\section{Binary dipole doses for multiple thresholds}

\subsection{Result}

A gate stack with one base metal receives $n$ dipole steps. Each step has its own mask, so each transistor either receives that step or is spared it, whatever happens to it in the other steps. If the threshold shifts add, the stack offers at most $2^n$ different threshold voltages. The shifts
\begin{equation}
d,\;2d,\;4d,\;\ldots,\;2^{n-1}d \qquad (d>0)
\label{eq:binary}
\end{equation}
give $2^n$ equally spaced thresholds without gaps or repeats, and the distance from the lowest to the highest is $(2^n-1)d$. Up to order and sign, this is the one set of $n$ shifts that gives $2^n$ different thresholds with spacing $d$.

The derivation has two parts. Electrostatics shows that a dipole layer translates the threshold by a fixed voltage. Counting then shows which sets of voltages give an even ladder.

\subsection{Conventions and premises}

The elementary charge is $q>0$ and the electrostatic potential is $\phi$. Voltages are measured from the source, whose Fermi level is the zero of energy. The local vacuum level has the energy $-q\phi$. The work function $W$ of the base metal is the height of the local vacuum level, at the edge of the insulator that touches the metal, above the Fermi level of the metal. At gate voltage $V_G$ that Fermi level lies at $-qV_G$, so that $-q\phi=-qV_G+W$ and
\begin{equation}
\phi_{\text{gate}}=V_G-\frac{W}{q}.
\label{eq:gate}
\end{equation}

The premises are as follows.

\begin{enumerate}
\item The gate insulator carries no current. Its permittivity and its fixed charges depend neither on $V_G$ nor on the dipole steps.
\item Step $k$ places a dipole layer on a surface $S_k$ inside the insulator. This surface separates the gate electrode from the fin, the source, the drain and the substrate. Surfaces of different steps are nested or coincide. On outer boundaries without an electrode the normal displacement vanishes.
\item The layer of step $k$ has $N_k$ dipoles per area, uniformly over $S_k$. This number is called the dose. Each dipole has the mean normal moment $p$, counted positive when its positive end faces the gate. The moment depends neither on the dose nor on the voltage. The layer is thin, in the sense of the limit taken below, and has permittivity $\varepsilon$.
\item A step changes neither $W$ nor the fin nor its contacts, and its dipoles are the same whether or not the other steps are present.
\item The masks can produce each combination of steps, and a given transistor is either covered completely by a step or spared completely.
\item The threshold $V_T$ is the gate voltage at which the magnitude of the drain current reaches a fixed value $I_c$, with the other electrode voltages fixed. The steady state at given voltages is unique, and the current is strictly monotonic in $V_G$.
\end{enumerate}

\subsection{Step 1: the potential jump of one dose}

Take first a flat face of the fin. Let $x$ run from the channel side of the insulator at $x=0$ to the gate side at $x=t$, and let the insulator have permittivity $\varepsilon$. Represent the dipoles by a sheet of charge $-\sigma$ per area at $x=a$ and a sheet $+\sigma$ at $x=a+\delta$. Let $D_0$ be the displacement along $x$ outside this pair. Gauss's law gives $D_0-\sigma$ between the sheets and $D_0$ again beyond them. The potential difference is therefore
\begin{equation}
\phi(t)-\phi(0)=-\int_0^t\frac{D}{\varepsilon}\,dx
=-\frac{D_0t}{\varepsilon}+\frac{\sigma\delta}{\varepsilon}.
\label{eq:sheets}
\end{equation}
The first term is the difference that the same displacement produces without dipoles. The second is the contribution of the dose. If each dipole consists of charges $\pm q_d$ at distance $\delta$, then $\sigma=Nq_d$ and $p=q_d\delta$. The jump, taken as the potential on the gate side minus that on the channel side, is
\begin{equation}
J=\frac{\sigma\delta}{\varepsilon}=\frac{Np}{\varepsilon}.
\label{eq:jump}
\end{equation}

A fin also has corners. Model a rounded corner as a sector of a cylinder, with the charge $-\sigma$ per area at radius $a$ and an equal and opposite charge per angle at radius $a+\delta$. Gauss's law adds the radial displacement $-\sigma a/r$ between the two sheets. The added potential rise towards the gate is
\begin{equation}
\int_a^{a+\delta}\frac{\sigma a}{\varepsilon r}\,dr
=\frac{\sigma a}{\varepsilon}\ln\!\left(1+\frac{\delta}{a}\right)
\;\longrightarrow\;\frac{\sigma\delta}{\varepsilon}
\qquad(\delta\to0,\ \sigma\delta\ \text{fixed}).
\label{eq:corner}
\end{equation}
In the thin-layer limit the corner thus has the same jump as the flat face. A uniform dose is represented by a constant jump $J$ of $\phi$ across $S$, while the normal displacement stays continuous.

\subsection{Step 2: the jump translates the threshold}

Consider one layer on the surface $S$. Call the region between the gate and $S$ the gate side, and the rest of the device the channel side. Let $\phi$ be the steady-state potential at gate voltage $V_G$, with the layer present. Define a second potential by
\begin{equation}
\phi'=
\begin{cases}
\phi-J & \text{on the gate side},\\
\phi & \text{on the channel side}.
\end{cases}
\label{eq:prime}
\end{equation}
It solves the equations of the same transistor without the layer, as the following checks show.

\begin{itemize}
\item On the gate side, Poisson's equation $\nabla\!\cdot(\varepsilon\nabla\phi)=-\rho$ contains gradients of $\phi$ and fixed charges. Subtracting a constant changes neither.
\item Across $S$ the potential $\phi'$ is continuous, because the subtraction removes the jump. The normal displacement was continuous and remains so.
\item On outer boundaries without an electrode the gradient is unchanged, so the normal displacement still vanishes.
\item On the channel side the potential, the carriers, their currents and the voltages of source, drain and substrate are unchanged.
\item At the gate, equation \eqref{eq:gate} becomes $\phi'_{\text{gate}}=(V_G-J)-W/q$.
\end{itemize}

So $\phi'$ describes the transistor without the layer at gate voltage $V_G-J$. Since the steady state is unique, the drain currents obey
\begin{equation}
I_D(V_G;J)=I_D(V_G-J;0).
\label{eq:translate}
\end{equation}
The whole transfer curve moves along the voltage axis without changing its shape. Let $V_0$ be the threshold without dipole steps. The dosed transistor reaches $I_c$ when $V_G-J=V_0$, hence
\begin{equation}
V_T=V_0+J,\qquad W_{\text{eff}}=W+qJ .
\label{eq:shift}
\end{equation}
The second relation follows by writing the gate potential as $V_G-W_{\text{eff}}/q$. Dipoles with their positive ends towards the gate raise the effective work function and move the threshold to more positive voltage.

For several layers, remove them one after another. Each removal subtracts a constant on one side of one surface. Where another layer lies inside the shifted region, both of its sides move by the same constant, so its jump survives. Where two layers coincide, their jumps add. Describe a transistor by the pattern $s=(s_1,\ldots,s_n)$, with $s_k=1$ if it receives step $k$ and $s_k=0$ if not. Then
\begin{equation}
V_T(s)=V_0+\sum_{k=1}^{n}s_k\Delta_k,
\qquad \Delta_k=\frac{N_kp}{\varepsilon}.
\label{eq:sum}
\end{equation}

\subsection{Step 3: the upper limit}

Each $s_k$ has two possible values, so there are $2^n$ patterns. Equation \eqref{eq:sum} assigns one threshold to each pattern. There are therefore at most $2^n$ thresholds, and this number is reached when no two patterns have the same sum of shifts. A set of $M$ thresholds on one base metal requires $2^n\ge M$.

Equal doses show how repeats waste patterns. If all shifts equal $d$, the threshold depends on the number $m$ of steps received. The level $V_0+md$ then belongs to $\binom{n}{m}$ patterns, and $n+1$ different thresholds remain.

\subsection{Step 4: binary shifts fill the ladder}

Insert $\Delta_k=2^{k-1}d$ into equation \eqref{eq:sum}:
\begin{equation}
V_T(s)=V_0+m\,d,\qquad m=\sum_{k=1}^{n}s_k2^{k-1}.
\label{eq:index}
\end{equation}
To count the patterns that lead to each $m$, form the polynomial
\begin{equation}
P_n(x)=\prod_{k=1}^{n}\left(1+x^{2^{k-1}}\right).
\label{eq:poly}
\end{equation}
In its expansion, each factor contributes either $1$, for a step left out, or $x^{2^{k-1}}$, for a step received. The coefficient of $x^m$ is thus the number of patterns with index $m$. Multiply by $1-x$ and use $(1-y)(1+y)=1-y^2$ for $y=x,x^2,x^4,\ldots$ in turn:
\begin{equation}
(1-x)P_n(x)=1-x^{2^n}=(1-x)\sum_{m=0}^{2^n-1}x^m .
\label{eq:telescope}
\end{equation}
Cancelling the common polynomial factor leaves
\begin{equation}
P_n(x)=\sum_{m=0}^{2^n-1}x^m .
\label{eq:ones}
\end{equation}
Each coefficient from $m=0$ to $m=2^n-1$ is one. Each index therefore occurs for one pattern: there is no gap and no repeat. The pattern is the binary representation of $m$, with $s_1$ as its last digit. The highest level lies above the lowest by
\begin{equation}
\sum_{k=1}^{n}2^{k-1}d=(2^n-1)d .
\label{eq:span}
\end{equation}

By equation \eqref{eq:sum}, the shifts are proportional to the doses. For $p>0$ the dose rule is
\begin{equation}
N_k=2^{k-1}N_1,\qquad N_1=\frac{\varepsilon d}{p}.
\label{eq:dose}
\end{equation}

\subsection{Step 5: no other set of shifts does it}

Suppose that $n$ shifts give $2^n$ different thresholds with spacing $d$. None of the shifts is zero, since a zero shift would produce repeats. For a negative shift write
\begin{equation}
s_k\Delta_k=-|\Delta_k|+(1-s_k)|\Delta_k| .
\label{eq:flip}
\end{equation}
This exchanges the meanings of ``received'' and ``left out'' and moves all levels by a constant. It is therefore enough to consider the magnitudes $a_k=|\Delta_k|$, ordered as $a_1\le a_2\le\ldots\le a_n$. Their sums must be $0,d,2d,\ldots,(2^n-1)d$, each occurring once.

Proceed by induction. Assume that the first $k$ magnitudes are $d,2d,\ldots,2^{k-1}d$, with $0\le k<n$; for $k=0$ nothing is assumed. By Step 4 their sums fill the levels from $0$ to $(2^k-1)d$. The level $2^kd$ then needs at least one of the later magnitudes, and each of these is at least $a_{k+1}$. Hence $a_{k+1}\le2^kd$. On the other hand, $a_{k+1}$ taken alone is itself a level, so it is a multiple of $d$. It cannot equal a level that is already filled, because that would be a repeat. Hence $a_{k+1}\ge2^kd$. Both bounds together give $a_{k+1}=2^kd$, which completes the induction.

\subsection{Step 6: how accurate the doses must be}

Let the doses have relative errors $\eta_k$ with $|\eta_k|\le r$, where $0\le r<1$, so that $\Delta_k=2^{k-1}d(1+\eta_k)$. Going from index $m$ to $m+1$ in binary notation turns a final run of $k-1$ ones into zeros and the zero before it into a one. The gap between these neighbours is
\begin{equation}
g_k=\Delta_k-\sum_{j=1}^{k-1}\Delta_j .
\label{eq:gap}
\end{equation}
It is smallest when step $k$ is too weak by the fraction $r$ and all smaller steps are too strong by the same fraction:
\begin{equation}
g_{k,\min}=d\left[2^{k-1}(1-r)-(2^{k-1}-1)(1+r)\right]
=d\left[1-(2^k-1)r\right].
\label{eq:gmin}
\end{equation}
This decreases with $k$, so the critical gap is the one at $k=n$, in the middle of the ladder. The order of the thresholds is preserved for all allowed errors if and only if
\begin{equation}
r<\frac{1}{2^n-1}.
\label{eq:tol}
\end{equation}
Each added step thus tightens the demand on the relative dose error.

\subsection{Illustration: two Al$_2$O$_3$ doses in p-channel fin transistors}

Take a model p-channel fin transistor with an assumed undosed threshold of −0.48 V. Two separately masked Al$_2$O$_3$ steps supply the dipoles. The model assumes that their positive ends face the gate, that the mean normal moment is $p=q\ell$ with an assumed length $\ell$ of 0.02 nm, and that the dipole layer has an assumed relative permittivity of 6. The desired spacing is $d$ = 60 mV.

Equation \eqref{eq:dose} gives the smaller dose as $N_1$ = 0.995 dipoles per nm$^2$ and the larger as $N_2=2N_1$ = 1.99 dipoles per nm$^2$. The shifts are 60 mV and 120 mV. The four patterns give:

\begin{center}
\begin{tabular}{cccc}
$s_2$ & $s_1$ & dipoles per nm$^2$ & $V_T$ in V \\
\hline
0 & 0 & 0 & -0.48 \\
0 & 1 & 0.995 & -0.42 \\
1 & 0 & 1.99 & -0.36 \\
1 & 1 & 2.98 & -0.30
\end{tabular}
\end{center}

The ladder spans $3d$ = 180 mV. All four thresholds are negative, so each positive shift lowers the magnitude of the threshold of this p-channel device.

The curves of the two single-step patterns meet where the doses are equal. Plotted are the thresholds of all four patterns against the dose ratio $N_2/N_1$, with $V_0$ = −0.48 V and $N_1$ = 0.995 dipoles per nm$^2$ held fixed. At the marked binary ratio $N_2=2N_1$ the four levels are equally spaced, whereas a larger ratio widens the middle gap only.

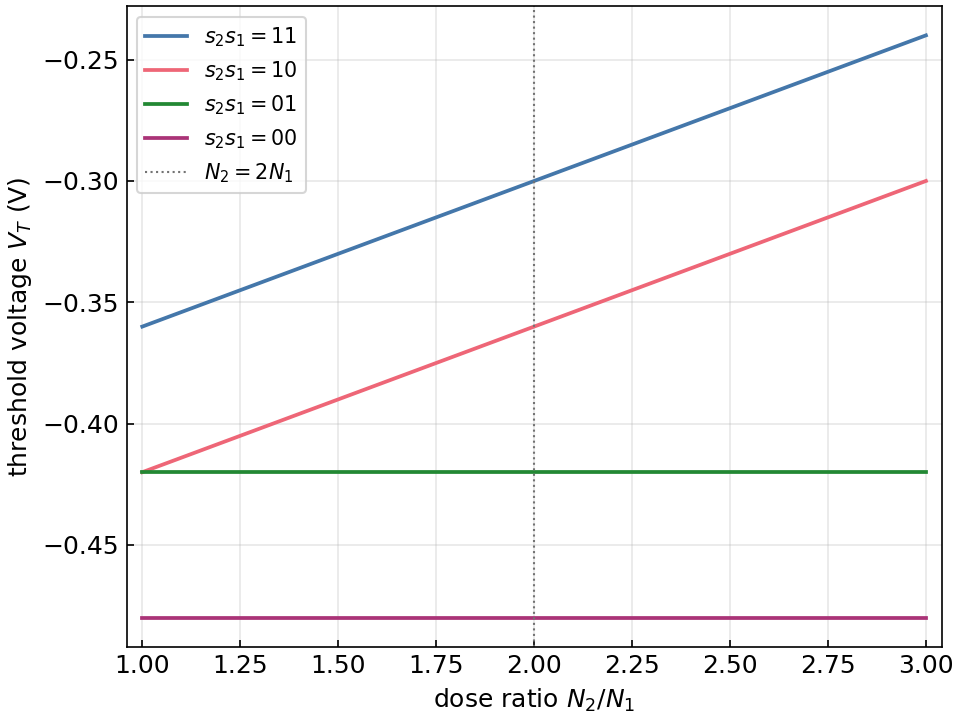

Let each dose be accurate to within 10\,\%. The gap between the two middle thresholds then lies between $d(1-3r)$ = 42 mV and $d(1+3r)$ = 78 mV. The four thresholds keep their order, since $r$ is below the limit of $1/3$ that equation \eqref{eq:tol} sets for two steps.